Dear colleague, the p-base of your 4H-SiC trench MOSFET has to hold two depletion regions at once: one grows from the drift layer under drain bias, the other belongs to the source junction and is there at zero bias. Punch-through begins when they touch. The six problems below turn this into a lower limit on the base charge and on the channel length, and the last one applies it to your epitaxial base of 500 nm.

Conventions and premises. The coordinate x starts at the base–drift junction and runs through the base to the source junction at x = L. The trench wall is parallel to x, so L is also the channel length. The base has uniform acceptor density N_A, both junctions are abrupt, and the permittivity ε is the same in all layers. All quantities depend on x alone, so the lateral field of the gate is left out. In depleted material every dopant is ionised and the mobile charge is set to zero; outside it the material is neutral and the field is zero. The elementary charge q is positive. E(x) is the field component along +x, and E_m > 0 is its value at x = 0. The base contact is tied to the source.

PROBLEM 1. The charge that stops the drain field

Given E_m, how thick is the base layer depleted from the drift side, and how many acceptors per area does it contain?

Solution. The drain is positive, so the field points from the drift layer into the base, along +x. The depleted base carries the charge density −qN_A, and Gauss's law gives

dE/dx = −qN_A/ε,  E(x) = E_m − qN_A x/ε.

The field reaches zero at

x_p = εE_m/(qN_A).

The number of acceptors per area in this layer is

σ_m = N_A x_p = εE_m/q.

The acceptor density has cancelled: a given junction field ends on a given areal charge. The voltage dropped in the layer is the area of the field triangle,

∫₀^(x_p) E dx = E_m x_p/2 = εE_m²/(2qN_A).

PROBLEM 2. Where the drift doping enters

The drift layer has uniform donor density N_d and is thicker than its depletion region. Let V_j be the total potential drop across the base–drift junction, built-in part included. Find E_m, and decide whether σ_m depends on N_d.

Solution. On the drift side the same argument gives a depleted thickness x_n = εE_m/(qN_d) and a voltage εE_m²/(2qN_d). Adding the two sides,

V_j = (εE_m²/2q)(1/N_A + 1/N_d),

E_m = √[ 2qV_j N_A N_d / (ε(N_A + N_d)) ].

The answer therefore depends on what is held fixed. At fixed E_m, σ_m = εE_m/q contains no drift doping. At fixed V_j, the factor N_d/(N_A + N_d) grows with N_d, so a more heavily doped drift layer raises E_m and with it the charge that the base must supply. A limit written in terms of E_m holds for any drift doping, provided that E_m is the field which that drift layer produces at the required voltage.

PROBLEM 3. The share taken by the source junction

The source has donor density N_s. How much of the base does the source junction deplete while a neutral layer remains in the base?

Solution. The neutral part of the base is at the potential of its contact, which is tied to the source. The source junction is thus at zero bias and drops its built-in voltage V_bi. Let it deplete a thickness x_s of the base. Charge balance requires a depleted thickness x_s N_A/N_s in the source. The two field triangles add up to

V_bi = (qN_A x_s²/2ε)(1 + N_A/N_s),

x_s = √[ 2εV_bi N_s / (qN_A(N_A + N_s)) ].

For N_s → ∞ at fixed V_bi this becomes

x_s = √[ 2εV_bi/(qN_A) ].

I use this limit from here on. Since N_s/(N_A + N_s) < 1, a finite source doping at the same V_bi gives a smaller x_s, so the limit errs on the safe side.

The built-in voltage follows from the band gap E_g. Let the Fermi level lie δ_p above the valence band edge in the neutral base and δ_n below the conduction band edge in the source. In equilibrium the Fermi level is flat. The conduction band edge then lies E_g − δ_p above it in the base and δ_n above it in the source, when both have the same gap. The difference is

qV_bi = E_g − δ_p − δ_n.

PROBLEM 4. The punch-through limit

Combine the two depleted layers into a condition on the base charge σ = N_A L. Solve it for the smallest σ at given L, E_m and V_bi.

Solution. A neutral layer remains in the base if L > x_p + x_s. Multiplying by N_A gives

N_A L > εE_m/q + √(2εV_bi N_A/q).

The first term is the charge that ends the drain field. The second is the charge already claimed by the source junction. To solve for σ, define the areal density

β = 2εV_bi/(qL).

Because N_A = σ/L, the second term equals √(βσ), and the condition reads

σ − √β √σ − σ_m > 0.

This is a quadratic in √σ with one positive root, and it is satisfied above that root:

√σ > [√β + √(β + 4σ_m)]/2.

Squaring both positive sides gives

σ > σ_min = σ_m + β/2 + √(βσ_m + β²/4).

Two consequences follow. First, σ_min exceeds σ_m for every finite L and approaches it as L → ∞, where β → 0. Second, σ_min rises with β and β varies as 1/L, so a shorter channel needs a larger base charge, not merely the same charge in a thinner layer.

For a given N_A the same condition can be read as a minimum channel length,

L_min = εE_m/(qN_A) + √[2εV_bi/(qN_A)],

or, if L > x_s, as a maximum junction field,

E_max = (qN_A/ε)(L − x_s).

PROBLEM 5. What is lost between the two charges

Suppose that σ lies between σ_m and σ_min. The drain field still ends inside the base, since x_p < L, but no neutral layer is left. Find the barrier that an electron in the source must climb to enter the base.

Solution. The whole base is now depleted, so the linear field of Problem 1 extends to the source:

E(x) = E_m − qN_A x/ε for 0 < x < L.

It is positive for x < x_p and negative for x > x_p. The potential ψ, with dψ/dx = −E, therefore has its minimum at x_p. This is the top of the barrier for electrons. In the limit N_s → ∞ no voltage drops inside the source, and the barrier height is qφ_B with

φ_B = ψ(L) − ψ(x_p) = ∫ from x_p to L of (qN_A x/ε − E_m) dx = qN_A(L − x_p)²/(2ε).

Dividing by V_bi = qN_A x_s²/(2ε),

φ_B = V_bi [(L − x_p)/x_s]².

At L = x_p + x_s the barrier has its full value V_bi, which joins the case with a neutral layer. At L = x_p it is zero. The two charges thus have distinct meanings: at σ_min the drain begins to lower the source barrier, and at σ_m no barrier is left. Differentiating at fixed N_A and L gives the rate of loss,

dφ_B/dE_m = −(L − x_p).

The condition N_A L > εE_m/q by itself secures a barrier greater than zero. The condition of Problem 4 secures the full one.

PROBLEM 6. Your base of 500 nm

The design calls for a junction field E_m = 2 × 10⁶ V/cm. Find the smallest acceptor density. Then test N_A = 3 × 10¹⁷ cm⁻³ with two drift layers, each 15000 nm thick, with donor densities of 8 × 10¹⁵ cm⁻³ and 1.2 × 10¹⁶ cm⁻³, at the same junction voltage.

Data. The compiled band gap of 4H-SiC is 3.26 eV (Daiki Deguchi, 2016; temperature not stated). I assume a relative permittivity of 10, δ_p = 0.2 eV and δ_n = 0.05 eV, and keep all three fixed when the doping changes. The results are those of this model.

Solution.

(a) Built-in voltage. Problem 3 gives V_bi = 3.01 V.

(b) Smallest doping. The charge that ends the drain field is σ_m = 1.11 × 10¹³ cm⁻². Spread over the base, it corresponds to N_A = 2.21 × 10¹⁷ cm⁻³, the density at which the source barrier vanishes. With the source junction included, β = 6.65 × 10¹¹ cm⁻² and

σ_min = 1.41 × 10¹³ cm⁻²,
N_A,min = σ_min/L = 2.82 × 10¹⁷ cm⁻³.

The source junction raises the required doping by 27.7 percent.

Whereas σ_m is the same for every channel length, σ_min rises ever more steeply as the channel gets shorter. Both are plotted against L at E_m = 2 × 10⁶ V/cm, V_bi = 3.01 V and a relative permittivity of 10, with your base of 500 nm marked. Between the two charges the drain field still ends inside the base, but the source barrier is already lowered.

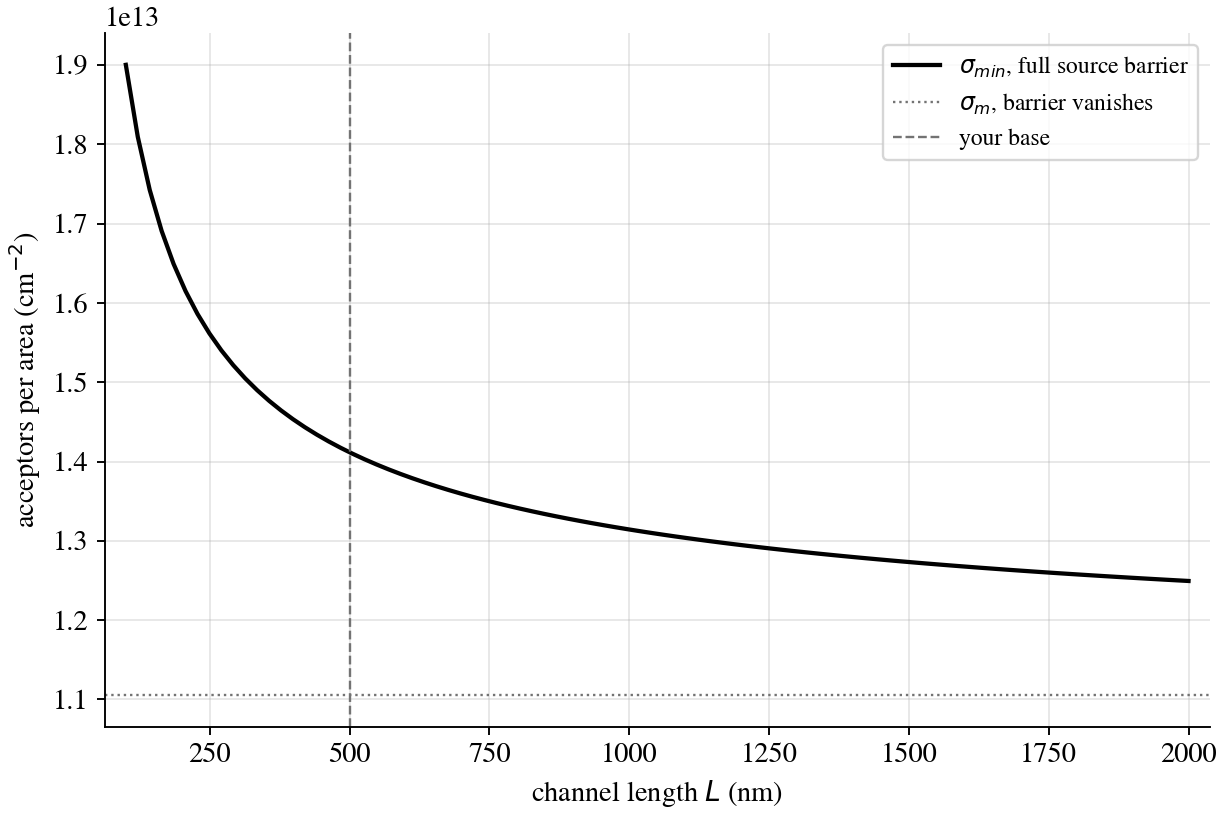

(c) First drift layer. The chosen N_A lies above this minimum. The two depleted layers in the base are

x_p = 368 nm,
x_s = 105 nm.

Their sum, L_min = 474 nm, is less than L, and a neutral layer of 26.3 nm remains. With N_d = 8 × 10¹⁵ cm⁻³ the design field corresponds to V_j = 1420 V. The drift layer is then depleted over 1.38 × 10⁴ nm, less than its thickness, as Problem 2 requires.

(d) Largest field. For this N_A and L, Problem 4 gives E_max = 2.14 × 10⁶ V/cm. Above it the source barrier starts to fall.

(e) Second drift layer. Keep V_j and raise the drift doping to 1.2 × 10¹⁶ cm⁻³. Problem 2 now gives

E_m = 2.43 × 10⁶ V/cm,

which exceeds E_max. The drift depletion width is 1.12 × 10⁴ nm, again less than the layer thickness. In the base, x_p grows to 448 nm. This is still less than L, so the drain field does end inside the base. But x_p + x_s = 554 nm is more than L, and the base is punched through. By Problem 5 the source barrier has dropped from 3.01 V to

φ_B = 0.725 V.

To restore the full barrier at the same N_A, drift doping and V_j, the base and hence the channel must be longer than 554 nm.

For your cell design the order of steps is therefore: take the required voltage and the drift doping, calculate E_m, and then demand

N_A L > εE_m/q + √(2εV_bi N_A/q).